# IEPA and CEPA on separated pairs: dropping the premise of no interaction

For $N$ identical two-electron units that do not interact and in which single excitations do not contribute, as in the model below, the independent electron pair approximation (IEPA) and the coupled electron pair approximations CEPA(1), CEPA(2) and CEPA(3) in localised orbitals give the full configuration-interaction (full CI) energy. Below, the premise of no interaction is located in the proof and then replaced by a dipole–dipole coupling. The first correction is $-C_6/R^6$ for two units a distance $R$ apart, and $C_6$ depends on the method.

## 1. Model and conventions

Formulas are in Hartree atomic units.

**The unit.** Take a Be atom in a valence model: a frozen $1s^2$ core and two electrons in four real orthonormal orbitals $s,p_x,p_y,p_z$ of the second shell. Indices $m,n$ run over $x,y,z$. The atomic Hamiltonian is spin-free and spherically symmetric, and energies are counted from that of the configuration $s^2$. There are ten singlet states:

- the reference $|s^2\rangle$, with energy zero;
- three $^1P$ states $|P_m\rangle$, with spatial part $(sp_m+p_ms)/\sqrt2$ and energy $\omega$;
- three states $|p_m^2\rangle$ and three states $|p_mp_n\rangle$ with $m\ne n$. The combination $|\chi\rangle=\sum_m|p_m^2\rangle/\sqrt3$ is $^1S$, with diagonal energy $2\Delta$. The other five combinations form $^1D$, with energy $\Omega$.

Take $\Delta,\omega,\Omega>0$. The exchange integral $k=\langle s^2|H|p_m^2\rangle>0$ couples the reference to $|\chi\rangle$, and symmetry forbids a coupling to $^1P$ or $^1D$. The atomic ground state therefore follows from the matrix

$$
\begin{pmatrix}0&K\\K&2\Delta\end{pmatrix},\qquad K=\sqrt3\,k. \tag{1}
$$

This is also the form of the matrix of minimal-basis H$_2$ in the configurations $\sigma_g^2,\sigma_u^2$. The symmetric block $M_{mn}=\langle p_m^2|H|p_n^2\rangle$ has the eigenvector $(1,1,1)$, so each of its rows and columns sums to $2\Delta$.

**The methods.** The reference $\Phi_0$ of $N$ atoms has one doubly occupied orbital $s_i$ localised on each atom $i$. In intermediate normalisation, $\Psi=\Phi_0+\sum_a c_a\Phi_a$, with orthonormal double excitations $\Phi_a$. Each double belongs to the pair $ij$ of spatial orbitals that it vacates, whatever its spin coupling. The pair energies and the correlation energy are

$$
e_{ij}=e_{ji}=\sum_{a\in ij}\langle\Phi_0|H|\Phi_a\rangle c_a,\qquad E=\sum_{i\le j}e_{ij}. \tag{2}
$$

The amplitudes solve

$$
\langle\Phi_a|H|\Phi_0\rangle+\sum_b\langle\Phi_a|H|\Phi_b\rangle c_b=\sigma_{ij}\,c_a,\qquad a\in ij, \tag{3}
$$

on the branch where they vanish with the couplings to $\Phi_0$. The shift $\sigma_{ij}$ defines the method. Give each orbital its own pair energy and half of each pair energy that it shares, $\varepsilon_i=e_{ii}+\tfrac12\sum_{l\ne i}e_{il}$, so that $E=\sum_i\varepsilon_i$. The convention for the shifts is:

| Method | $\sigma_{ij}$ | Sum over $b$ in (3) |
|---|---|---|
| Doubles CI (DCI) | $E$ | all doubles |
| CEPA(0) | $0$ | all doubles |
| CEPA(1) | $(\varepsilon_i+\varepsilon_j)/2$ | all doubles |
| CEPA(2) | $e_{ij}$ | all doubles |
| CEPA(3) | $\varepsilon_i+\varepsilon_j-e_{ij}$ | all doubles |
| IEPA | $e_{ij}$ | doubles of pair $ij$ |

CEPA(1), CEPA(2) and CEPA(3) are members of one family,

$$
\sigma_{ij}=\lambda(\varepsilon_i+\varepsilon_j)+(1-2\lambda)\,e_{ij}, \tag{4}
$$

with $\lambda=\tfrac12$, $0$ and $1$ respectively.

## 2. Separated atoms: where the premise enters

**Premise.** $H$ is a sum of atomic Hamiltonians.

A double that vacates orbitals on two atoms then couples neither to $\Phi_0$ nor to a double within one atom. Its amplitude vanishes, and $e_{ij}=0$ for $i\ne j$. On each atom the three doubles $p_m^2$ share one amplitude $t$, and (2) and (3) become

$$
k+2\Delta t=\sigma_{ii}\,t,\qquad e_{ii}=3kt. \tag{5}
$$

Now $\varepsilon_i=e_{ii}$, so (4) gives $\sigma_{ii}=e_{ii}$ for any $\lambda$. This is also the IEPA shift. Write $e$ for the common pair energy and multiply (5) by $3k$ to get $e^2-2\Delta e-K^2=0$. Hence

$$
E_{\rm IEPA}=E_{\rm CEPA(1,2,3)}=Ne,\qquad e=\Delta-\sqrt{\Delta^2+K^2},\qquad t=\frac{e}{3k}. \tag{6}
$$

Since $e$ is the lower eigenvalue of (1), $Ne$ is the full CI energy. The full CI state is the product of the atomic ground states

$$
|g\rangle=\frac{|s^2\rangle+t\sum_m|p_m^2\rangle}{\sqrt{1+3t^2}}. \tag{7}
$$

With $\sigma_{ii}=E=3Nkt$ or with $\sigma_{ii}=0$, equation (5) gives instead

$$
E_{\rm DCI}=\Delta-\sqrt{\Delta^2+NK^2},\qquad E_{\rm CEPA(0)}=-\frac{NK^2}{2\Delta}. \tag{8}
$$

The amplitudes for these two methods are $t_N=E_{\rm DCI}/(3Nk)$ and $t_0=-k/(2\Delta)$. From here on, plain $t$ and $e$ mean the values in (6). Equation (5) gives $2\Delta-e=-k/t$, and with $e=3kt$ this yields two identities:

$$
2\Delta-2e=-\frac kt\,(1+3t^2),\qquad e=-\frac{6\Delta t^2}{1-3t^2}. \tag{9}
$$

The premise was used in three places.

1. **Shifts.** The interatomic pair energies vanish, which reduces $\sigma_{ii}$ to $e_{ii}$. The interatomic shift $\sigma_{ij}=2\lambda e$ does depend on $\lambda$, but it multiplies a zero amplitude.
2. **Couplings.** No matrix element links an atomic pair to another pair, so IEPA discards nothing.
3. **Factorisation.** The full CI state is a product, so its quadruple and higher excitations are fixed by $t$ and the energy is a sum.

## 3. The interaction

**New premise.** Two atoms $A$ and $B$ lie a distance $R$ apart on the $z$ axis. Their orbitals do not overlap, so there is no exchange or charge transfer between them. Their interaction is taken to be the dipole–dipole term

$$
V=\frac1{R^3}\sum_m T_m\,\mu_m^A\mu_m^B,\qquad (T_x,T_y,T_z)=(1,1,-2). \tag{10}
$$

Let $d$ be the one-electron dipole matrix element between $s$ and $p_m$ along $m$. Within the valence space, and with $n\ne m$,

$$
\begin{aligned}
\mu_m|s^2\rangle&=\mu_m|p_m^2\rangle=\sqrt2\,d\,|P_m\rangle, & \mu_m|p_n^2\rangle&=0,\\
\mu_m|P_m\rangle&=\sqrt2\,d\,\big(|s^2\rangle+|p_m^2\rangle\big), & \mu_m|P_n\rangle&=d\,|p_mp_n\rangle.
\end{aligned} \tag{11}
$$

**Symmetry.** $V$ conserves the spin of each atom, so both atoms stay singlets. $H$ is also unchanged when the coordinate $m$ is reflected on both atoms, each about its own nucleus. The single excitations, and the doubles with two different labels $m\ne n$, are odd under at least one such reflection and drop out. Nine doubles remain:

$$
A_m=|p_m^2,s^2\rangle,\qquad B_m=|s^2,p_m^2\rangle,\qquad X_m=|P_m,P_m\rangle.
$$

The $X_m$ make up the pair $AB$ and have the diagonal energy $2\omega$. By (11), the nonzero elements of $V$ among $\Phi_0$ and these doubles are

$$
\langle X_m|V|\Phi_0\rangle=\langle X_m|V|A_m\rangle=\langle X_m|V|B_m\rangle=v_m=\frac{2d^2T_m}{R^3}. \tag{12}
$$

The first element gives the pair $AB$ an amplitude and so removes use 1 of the old premise. The other two link different pairs and remove use 2.

**Order counting.** Inverting one atom about its nucleus sends $V$ to $-V$ and $X_m$ to $-X_m$. The energy of two atoms is therefore even in $V$, both in full CI and in (3). The expansion is made for $R\to\infty$ at fixed atomic parameters. Define

$$
G=\sum_m v_m^2=\frac{24d^4}{R^6},
$$

and write the change of each method's energy from its own value at $R\to\infty$ as

$$
\delta E=-f\,\frac{G}{2\omega}+O(R^{-12})=-\frac{C_6}{R^6}+O(R^{-12}),\qquad C_6=\frac{12d^4}{\omega}\,f. \tag{13}
$$

The first correction is thus fixed by one dimensionless factor $f$ for each method.

## 4. Full CI

Apply Rayleigh–Schrödinger perturbation theory to the nondegenerate state $|g,g\rangle$. From (7) and (11),

$$
\mu_m|g\rangle=\sqrt2\,d\,\frac{1+t}{\sqrt{1+3t^2}}\,|P_m\rangle,\qquad
V|g,g\rangle=\frac{(1+t)^2}{1+3t^2}\sum_m v_mX_m. \tag{14}
$$

The perturbed state acquires components $X_m$ and is no longer a product, which removes use 3. Each $X_m$ is an eigenstate of the uncoupled atoms and lies $2\omega-2e$ above $|g,g\rangle$. The second-order energy is minus the squared norm of $V|g,g\rangle$ divided by this gap, so

$$
f_{\rm FCI}=\frac{(1+t)^4}{(1+3t^2)^2\,(1-e/\omega)}. \tag{15}
$$

By (6), $e<0$ and $-1/\sqrt3<t<0$. Correlation within the atoms therefore lowers $C_6$ through three factors:

- $(1+t)^4$, because the transitions $s^2\to P_m$ and $p_m^2\to P_m$ interfere destructively;
- $(1+3t^2)^{-2}$, from the normalisation of the two atomic states;
- $(1-e/\omega)^{-1}$, because the ground state is lowered while $P_m$ is not.

## 5. The pair methods

Let $t_m$ be the common amplitude of $A_m$ and $B_m$, and $u_m$ that of $X_m$. Put $\tau=\tfrac13\sum_m t_m$. The pair energies are

$$
e_{AA}=e_{BB}=3k\tau,\qquad w\equiv e_{AB}=\sum_m v_mu_m,\qquad E=2e_{AA}+w.
$$

With (12), the amplitude equations (3) read

$$
k+\sum_nM_{mn}t_n+v_mu_m=\sigma_{AA}\,t_m, \tag{16}
$$

$$
v_m(1+2t_m)+2\omega u_m=\sigma_{AB}\,u_m. \tag{17}
$$

Average (16) over $m$. The columns of $M$ sum to $2\Delta$, so $\Omega$ drops out:

$$
k+2\Delta\tau+\frac w3=\sigma_{AA}\,\tau. \tag{18}
$$

### CEPA(1), CEPA(2) and CEPA(3)

Here $\varepsilon_A=\varepsilon_B=e_{AA}+w/2$, and (4) gives

$$
\sigma_{AA}=e_{AA}+\lambda w,\qquad \sigma_{AB}=2\lambda e_{AA}+(1-\lambda)w. \tag{19}
$$

For $\lambda\ne0$ the atomic shift no longer reduces to the atomic pair energy.

**Step 1: the interatomic pair.** The amplitude $u_m$ is of order $R^{-3}$, while $w$ and $t_m-t$ are of order $R^{-6}$. To leading order, set $t_m=t$ and $\sigma_{AB}=2\lambda e$ in (17):

$$
u_m=-\frac{v_m(1+2t)}{2\omega-2\lambda e},\qquad w=-\frac{G\,(1+2t)}{2\omega-2\lambda e}. \tag{20}
$$

**Step 2: the response of the atomic pairs.** Put $\tau=t+\delta\tau$ in (18) and keep the terms linear in $\delta\tau$ and $w$:

$$
2\Delta\,\delta\tau+\frac w3=e\,\delta\tau+(3k\,\delta\tau+\lambda w)\,t.
$$

Since $3kt=e$, this is $(2\Delta-2e)\,\delta\tau=-\tfrac13w\,(1-3\lambda t)$. The first identity of (9) then gives

$$
\delta e_{AA}=3k\,\delta\tau=w\,\frac{t\,(1-3\lambda t)}{1+3t^2}. \tag{21}
$$

This change is of the same order in $R$ as $w$. For $t<0$ and $\lambda\ge0$ it has the opposite sign. The interatomic pair energy is therefore not the interaction energy.

**Step 3: the sum.** The total change is

$$
\delta E=w+2\,\delta e_{AA}=w\,\frac{1+2t+3(1-2\lambda)t^2}{1+3t^2}.
$$

Insert (20) and compare with (13):

$$
f(\lambda)=\frac{(1+2t)\,\big[1+2t+3(1-2\lambda)t^2\big]}{(1+3t^2)\,(1-\lambda e/\omega)}. \tag{22}
$$

The parameter $\lambda$, absent from (6), enters twice. It reaches the denominator through $\sigma_{AB}$ and the numerator through $\sigma_{AA}$.

### IEPA

Dropping the couplings between pairs removes $v_mu_m$ from (16) and $2t_m$ from (17). The atomic pair energies stay at $e$. The interatomic pair obeys $w=-G/(2\omega-w)$, so

$$
w=\omega-\sqrt{\omega^2+G},\qquad f_{\rm IEPA}=1. \tag{23}
$$

The IEPA coefficient contains none of the three factors in (15).

### CEPA(0)

With zero shifts, (17) gives $w=-G(1+2t_0)/(2\omega)$ at leading order, and (18) gives $\delta e_{AA}=t_0w$. Hence

$$
f_{\rm CEPA(0)}=(1+2t_0)^2. \tag{24}
$$

### Doubles CI

DCI is an eigenvalue problem, so second-order perturbation theory applies within the space of $\Phi_0$ and the doubles. Let $A$ and $B$ be two of $N$ atoms. The unperturbed vector has the squared norm $1+3Nt_N^2$. Its coupling to $X_m$ is $v_m(1+2t_N)$, and the gap is $2\omega-E_{\rm DCI}$, with $E_{\rm DCI}$ from (8). Therefore

$$
f_{\rm DCI}=\frac{(1+2t_N)^2}{(1+3Nt_N^2)\,\big(1-E_{\rm DCI}/(2\omega)\big)}. \tag{25}
$$

For $N\to\infty$, $t_N\to0$, $3Nt_N^2\to1$ and $E_{\rm DCI}\sim-K\sqrt N$, so $f_{\rm DCI}\sim\omega/(K\sqrt N)$. In DCI the attraction between two atoms thus tends to zero as distant spectator atoms are added.

### More atoms, fewer virtual orbitals

For $N$ interacting atoms, $w$ in (18) and in $\sigma_{AA}$ becomes the sum over the partners of atom $A$. Equation (21) is linear in that sum. A coupling between two interatomic pairs carries another factor of $V$ and first affects the energy at third order. To second order in the interaction, then,

$$
\delta E=-C_6\sum_{i<j}R_{ij}^{-6}. \tag{26}
$$

The same sum holds in full CI, because different pairs of atoms are excited to orthogonal states.

If the virtual space of the pair $AB$ is cut to the two $p_z$ orbitals, while the atomic pairs keep theirs, $u_x=u_y=0$. The steps above then hold with $v_z^2=\tfrac23G$ in place of $G$, and each pair method keeps two thirds of its $C_6$. If the pair $AB$ is removed altogether, $w=0$ and each pair method gives its separated-atom energy, (6) or (8), at any $R$.

## 6. Comparison order by order

Expand in $t$ at fixed $r=\Delta/\omega$. The second identity of (9) gives $e/\omega=-6rt^2+O(t^4)$, and (5) gives $t_0=t/(1-3t^2)$. Then

$$
\begin{aligned}
f_{\rm FCI}&=1+4t-6r\,t^2+O(t^3),\\
f(\lambda)&=1+4t+\big[4-6\lambda(1+r)\big]t^2+O(t^3),\\
f_{\rm CEPA(0)}&=1+4t+4t^2+O(t^3).
\end{aligned} \tag{27}
$$

IEPA misses the term $4t$ and is wrong at first order. Each CEPA variant has that term, including CEPA(0). It therefore comes from the couplings between pairs and not from the shifts.

The shifts first act at second order:

$$
f(\lambda)-f_{\rm FCI}=\big[4-6\lambda+6(1-\lambda)r\big]\,t^2+O(t^3). \tag{28}
$$

The bracket is $1+3r$ for CEPA(1), $4+6r$ for CEPA(2) and $-2$ for CEPA(3). Its part proportional to $r$ vanishes at $\lambda=1$ and its constant part at $\lambda=\tfrac23$. No single $\lambda$ reproduces full CI at this order for all $r$.

The CEPA(3) remainder can be traced to one quadruple excitation. In (14) the coupling to $X_m$ contains $(1+t)^2=1+2t+t^2$, where $t^2$ is the amplitude of $|p_m^2,p_m^2\rangle$. Equation (17) has $1+2t$ in its place. Making that replacement in (15) changes $f_{\rm FCI}$ by $-2t^2+O(t^3)$, which is (28) at $\lambda=1$.

## 7. Size for the Be valence model

The assumed parameters are $\Delta$ = 4 eV, $k$ = 1.5 eV, $\omega$ = 5 eV, $\Omega$ = 7 eV and $d$ = 1.5 atomic units. All numbers below belong to this model. Equations (1) and (6) give $K$ = 2.60 eV, $e$ = −0.770 eV and $t$ = −0.171. The three factors of (15) are, in the order listed, 0.472, 0.845 and 0.867.

**The coefficient.** Equations (13), (15) and (22)–(25) give:

| Method | $f$ | $C_6$ (atomic units) | Deviation from full CI (%) |
|---|---|---|---|
| Full CI | 0.346 | 114 | – |
| IEPA | 1 | 331 | 189 |
| CEPA(0) | 0.391 | 129 | 13.0 |
| CEPA(1) | 0.369 | 122 | 6.8 |
| CEPA(2) | 0.451 | 149 | 30.4 |
| CEPA(3) | 0.299 | 98.8 | -13.6 |
| DCI, $N=2$ | 0.353 | 117 | 2.1 |
| DCI, $N$ = 100 | 0.145 | 47.9 | -58.1 |

CEPA(1) and CEPA(3) bracket full CI, and CEPA(1) is the closest of the CEPA variants. The $t^2$ term of (28) ranks these two the other way round: it is 0.0995 for CEPA(1) and −0.0585 for CEPA(3). The closed forms give the differences 0.0236 and −0.0470. At this $t$ the $t^2$ term alone therefore does not give the ranking.

The factor $f$ of (15) and (22)–(24) is plotted against the exchange integral $k$ at fixed $\Delta$ = 4 eV and $\omega$ = 5 eV, with the value $k$ = 1.5 eV of the table marked. As $k$ grows from zero, IEPA stays at $f=1$, while every CEPA variant falls with the initial slope of full CI, given by the term $4t$ in (27). The variants separate at stronger atomic correlation, and CEPA(1) and CEPA(3) bracket full CI over the whole range shown.

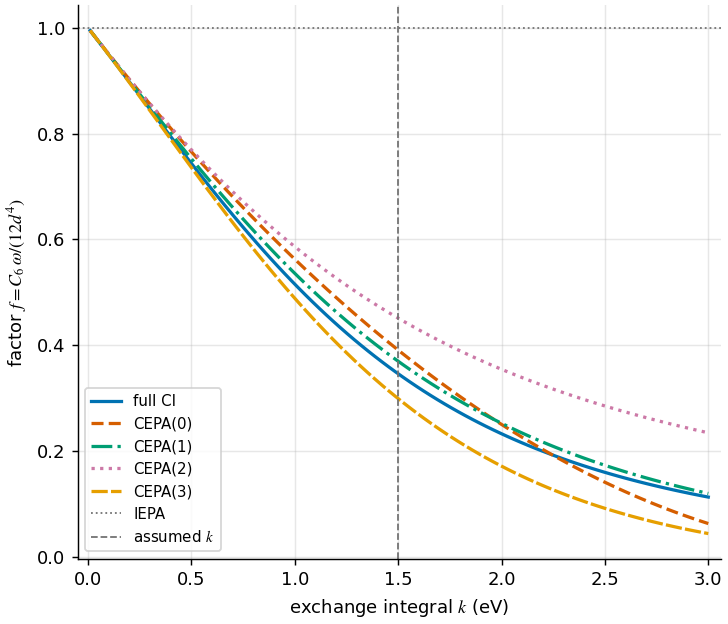

**The energy of two atoms.** The next table compares the full CI term $-C_6/R^6$ with the lowest eigenvalue of $H$, less $2e$, in the space of all products of the ten atomic singlets.

| $R$ (Å) | $-C_6/R^6$ (meV) | Diagonalisation (meV) | $\delta E/(2e)$ (%) |
|---|---|---|---|
| 6 | −1.464 | −1.465 | 0.0951 |
| 8 | −0.2606 | −0.2607 | 0.0169 |
| 10 | −0.06832 | −0.06832 | 0.00444 |

At these distances the higher orders in $V$ amount to less than 1 % of the first correction.

**The pair energies.** For CEPA(1) at $R$ = 6 Å, equation (20) gives $w$ = −2.59 meV. The atomic shift departs from the atomic pair energy by $w/2$ = −1.29 meV. By (21), each atomic pair energy rises by 0.511 meV. The two rises cancel 40 % of $w$ and leave $\delta E$ = −1.56 meV.

**Effect on the total correlation energy.** At $R$ = 6 Å the correction is about a thousandth of $2e$. The methods that agreed with full CI in (6) now deviate from it, at order $R^{-6}$, by −2.77 meV (IEPA), −0.100 meV (CEPA(1)), −0.445 meV (CEPA(2)) and 0.199 meV (CEPA(3)). By (8), two atoms at infinite separation already carry errors of 108 meV in DCI and −148 meV in CEPA(0). Each of these two errors exceeds those of CEPA(1), CEPA(2) and CEPA(3) more than a hundredfold in magnitude.

**Effect on the interaction energy.** The interaction energy $\delta E$ in (13) is measured from each method's own energy at $R\to\infty$, so the deviations in the table of $C_6$ are the relative errors of $\delta E$ as $R\to\infty$. They do not decay with distance. Four methods that share the full CI energy of the separated atoms give long-range attractions from 0.864 times the full CI value, in CEPA(3), to 2.89 times that value, in IEPA.